\section*{Transport and quantum lifetimes for remote donors}

I want the ratio of two lifetimes of a two-dimensional electron gas whose disorder is a distant sheet of random charges. The quantum lifetime $\tau_q$ counts every collision that removes an electron from its momentum state. The transport lifetime $\tau_t$ weights each collision by the forward momentum it destroys. The target is
\begin{equation}
\frac{\tau_t}{\tau_q}\to(2k_Fd)^2 ,\qquad k_Fd\gg1,\quad q_{TF}d\gg1 .
\label{eq:target}
\end{equation}

\section*{Premises}

I use SI units, with $e>0$ and $\theta$ the angle between initial and final wavevectors.

\begin{enumerate}
\item The electrons form a sheet of zero thickness at $z=0$, with density $n$, one subband, one valley, two spin states and isotropic mass $m$. The temperature is zero, so filling the Fermi circle gives $n=2\pi k_F^2/(2\pi)^2$ and $k_F=\sqrt{2\pi n}$.
\item Fixed donors of charge $+e$ lie in the plane $z=d$ with sheet density $N$. Their positions are independent and uniformly distributed.
\item The relative permittivity $\varepsilon$ is the same everywhere. For donors at a semiconductor surface this means a thick passivation layer of matched permittivity above them, so that there are no image charges.
\item The electrons screen in the static random-phase approximation, and scattering is treated in the Born approximation.
\end{enumerate}

\section*{Screened potential of one donor}

For in-plane wavevector $q$, Poisson's equation for a donor above the origin reads $\phi''-q^2\phi=-(e/\varepsilon\varepsilon_0)\,\delta(z-d)$. Its decaying solution is $\phi=e\,\mathrm{e}^{-q|z-d|}/(2\varepsilon\varepsilon_0q)$. An electron in the channel therefore has the bare potential energy
\begin{equation}
U_0(q)=-\frac{e^2}{2\varepsilon\varepsilon_0q}\,\mathrm{e}^{-qd}.
\end{equation}

Next I need the density response $\chi(q)=\delta n(q)/U(q)$ to the total potential energy $U$. First-order perturbation theory gives a sum over $(f_k-f_{k+q})/(E_k-E_{k+q})$. Relabelling $\mathbf k\to-\mathbf k-\mathbf q$ in the second term makes it equal to the first. With both spins counted,
\begin{equation}
\chi(q)=-\frac{2m}{\pi^2\hbar^2}\int_0^{k_F}\!k\,dk\;\mathrm{P}\!\int_0^{2\pi}\frac{d\varphi}{q^2+2kq\cos\varphi}.
\end{equation}
The angular principal value is $2\pi/(q\sqrt{q^2-4k^2})$ for $2k<q$ and zero for $2k>q$. For $q\le2k_F$ the radial integral thus stops at $k=q/2$:
\begin{equation}
\int_0^{q/2}\frac{2\pi k\,dk}{q\sqrt{q^2-4k^2}}=\frac{\pi}{2},
\qquad
\chi(q)=-\frac{m}{\pi\hbar^2}.
\end{equation}
Elastic scattering on the Fermi circle has $q\le2k_F$, so this constant covers every collision I need.

The induced density adds the energy $e^2\delta n/(2\varepsilon\varepsilon_0q)$. Self-consistency then requires
\begin{equation}
U=U_0-\frac{q_{TF}}{q}U,\qquad
q_{TF}=\frac{me^2}{2\pi\varepsilon\varepsilon_0\hbar^2},
\end{equation}
and solving for $U$ gives
\begin{equation}
U(q)=-\frac{e^2}{2\varepsilon\varepsilon_0}\,\frac{\mathrm{e}^{-qd}}{q+q_{TF}} .
\label{eq:U}
\end{equation}

\section*{The two rates}

Take a channel of area $A$ with periodic boundaries. The matrix element between plane waves is $A^{-1}U(q)\sum_j\mathrm{e}^{-i\mathbf q\cdot\mathbf R_j}$. In its squared modulus the $NA$ diagonal terms each give 1. The cross terms average to zero for $\mathbf q\ne0$, because the positions are independent and uniform. The mean square is therefore $N|U(q)|^2/A$.

I insert this in the golden rule and sum over final states of the same spin. Since $\int k'dk'\,\delta(E_{k'}-E_F)=m/\hbar^2$, and $U$ is even in $\theta$,
\begin{equation}
\frac1{\tau_q}=\frac{Nm}{\pi\hbar^3}\int_0^{\pi}|U(q)|^2\,d\theta,
\qquad q=2k_F\sin\frac{\theta}{2}.
\label{eq:tq}
\end{equation}

For transport I use the linearised Boltzmann equation. A weak uniform field produces a deviation proportional to $\cos\varphi$ around the Fermi circle. In elastic scattering the Pauli factors combine as $f(1-f')-f'(1-f)=f-f'$. With $W(\theta)$ the scattering rate per angle, the deviation decays through
\begin{equation}
\int_{-\pi}^{\pi}W(\theta)\,[\cos\varphi-\cos(\varphi+\theta)]\,d\theta
=\cos\varphi\int_{-\pi}^{\pi}W(\theta)(1-\cos\theta)\,d\theta ,
\end{equation}
where the $\sin\theta$ term vanishes because $W$ is even. Hence
\begin{equation}
\frac1{\tau_t}=\frac{Nm}{\pi\hbar^3}\int_0^{\pi}|U(q)|^2(1-\cos\theta)\,d\theta .
\label{eq:tt}
\end{equation}
The ratio $\tau_t/\tau_q$ is the inverse of the collision-weighted mean of $1-\cos\theta$. The donor density $N$ cancels from it.

\section*{From angle to momentum transfer}

The definition of $q$ gives
\begin{equation}
1-\cos\theta=\frac{q^2}{2k_F^2},\qquad
d\theta=\frac{dq}{k_F\sqrt{1-q^2/4k_F^2}} .
\end{equation}
I set $x=2qd$, $\kappa=2k_Fd$ and $s=2q_{TF}d$. Substituting \eqref{eq:U} in \eqref{eq:tq} and \eqref{eq:tt}, and cancelling common factors, I get
\begin{equation}
\frac{\tau_t}{\tau_q}=2\kappa^2\,\frac{I_0}{I_2},\qquad
I_p=\int_0^{2\kappa}\frac{x^p\,\mathrm{e}^{-x}\,dx}{(1+x/s)^2\sqrt{1-x^2/4\kappa^2}} .
\label{eq:full}
\end{equation}
No small-angle step has been made so far.

\section*{The distant-charge limit}

Now let $\kappa$ and $s$ grow without bound. I split the integral at $x=\kappa$ to control the inverse square root at its upper end. The upper part obeys
\begin{equation}
\int_{\kappa}^{2\kappa}(\cdots)\,dx\le(2\kappa)^{p}\,\mathrm{e}^{-\kappa}\,2\kappa\int_{1/2}^{1}\frac{du}{\sqrt{1-u^2}}
=\frac{\pi}{3}(2\kappa)^{p+1}\mathrm{e}^{-\kappa}\to0 .
\end{equation}
In the lower part the integrand is bounded by $(2/\sqrt3)\,x^p\mathrm{e}^{-x}$, which is integrable, and it tends pointwise to $x^p\mathrm{e}^{-x}$. Dominated convergence gives $I_p\to p!$, so
\begin{equation}
\frac{\tau_t}{\tau_q}\to2\kappa^2\,\frac{0!}{2!}=\kappa^2=(2k_Fd)^2=8\pi nd^2 .
\label{eq:result}
\end{equation}
This is \eqref{eq:target}. The factor $\mathrm{e}^{-2qd}$ confines $q$ to the order of $1/2d$, hence $\theta$ to the order of $1/(2k_Fd)$, and the momentum loss is quadratic in that angle.

The separate rates follow from the same limit. Since $e^2/(2\varepsilon\varepsilon_0q_{TF})=\pi\hbar^2/m$, their leading forms are
\begin{equation}
\frac1{\tau_q}\simeq\frac{\pi\hbar N}{2m\,k_Fd},\qquad
\frac1{\tau_t}\simeq\frac{\pi\hbar N}{8m\,(k_Fd)^3},
\end{equation}
and their quotient reproduces \eqref{eq:result}.

\section*{First correction}

I also want the leading error at finite $d$, with $k_F$ and $q_{TF}$ held fixed. The screening factor expands as $(1+x/s)^{-2}=1-2x/s+O(x^2/s^2)$. The square root contributes first at order $1/\kappa^2$. Therefore
\begin{equation}
I_p=p!-\frac{2(p+1)!}{s}+O(d^{-2}),
\end{equation}
which gives $I_0=1-2/s$ and $I_2=2-12/s$ to this order. Then
\begin{equation}
\frac{\tau_t}{\tau_q}=(2k_Fd)^2\left[1+\frac{2}{q_{TF}d}+O(d^{-2})\right].
\label{eq:corr}
\end{equation}
The correction is positive: the denominator $q+q_{TF}$ suppresses the larger transfers, which weigh more in the transport rate.

\section*{Illustration: surface donors above an AlGaN/GaN channel}

I take donors $d=20$ nm above a channel with $n=$ 10¹³ cm$^{-2}$. The static dielectric constant of GaN along $c$ is 10.4 (compiled value, Ioffe Institute, 300 K). I assume that this value holds isotropically in the channel, the barrier and the passivation layer, and that it may be used in the zero-temperature model. I also assume an effective mass of 0.2 free-electron masses. The mass and the permittivity enter the correction but not the limiting ratio.

The Fermi wavevector is $k_F=$ 0.793 nm$^{-1}$ and the screening wavevector is $q_{TF}=$ 0.727 nm$^{-1}$. The two control parameters are
\begin{equation}
k_Fd=15.9,\qquad q_{TF}d=14.5,
\end{equation}
both larger than ten. The three levels of the calculation give:

\begin{itemize}
\item limiting formula \eqref{eq:result}: $\tau_t/\tau_q=$ 1005;
\item with the first correction \eqref{eq:corr}: $\tau_t/\tau_q=$ 1144;
\item full integrals \eqref{eq:full}: $\tau_t/\tau_q=$ 1136.
\end{itemize}

For this model channel the full ratio is 1.13 times the limiting value.

The ratio $\tau_t/\tau_q$, divided by its limiting value $(2k_Fd)^2$, is plotted against the donor distance $d$, with the density held at $n=$ 10¹³ cm$^{-2}$, the dielectric constant at 10.4 and the effective mass at 0.2 free-electron masses. The full integrals approach the limiting formula from above as $d$ grows. The first correction follows them closely at large $d$ but overestimates the ratio when the donors are near.

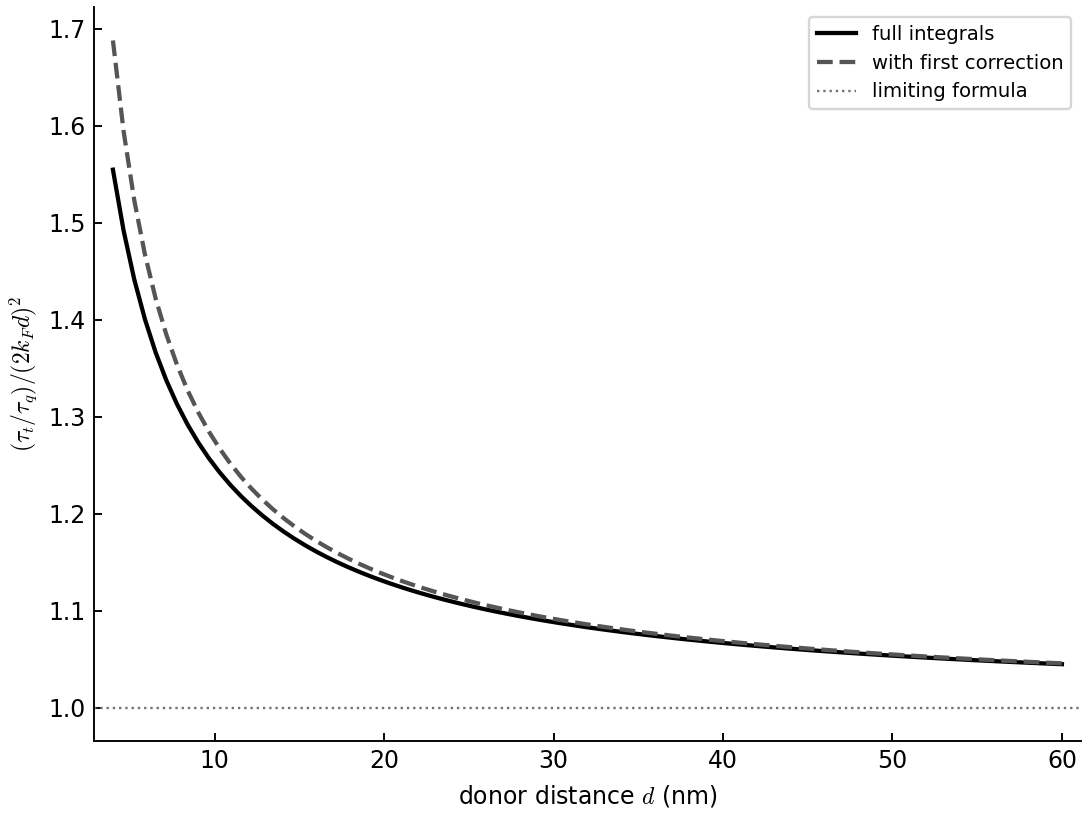

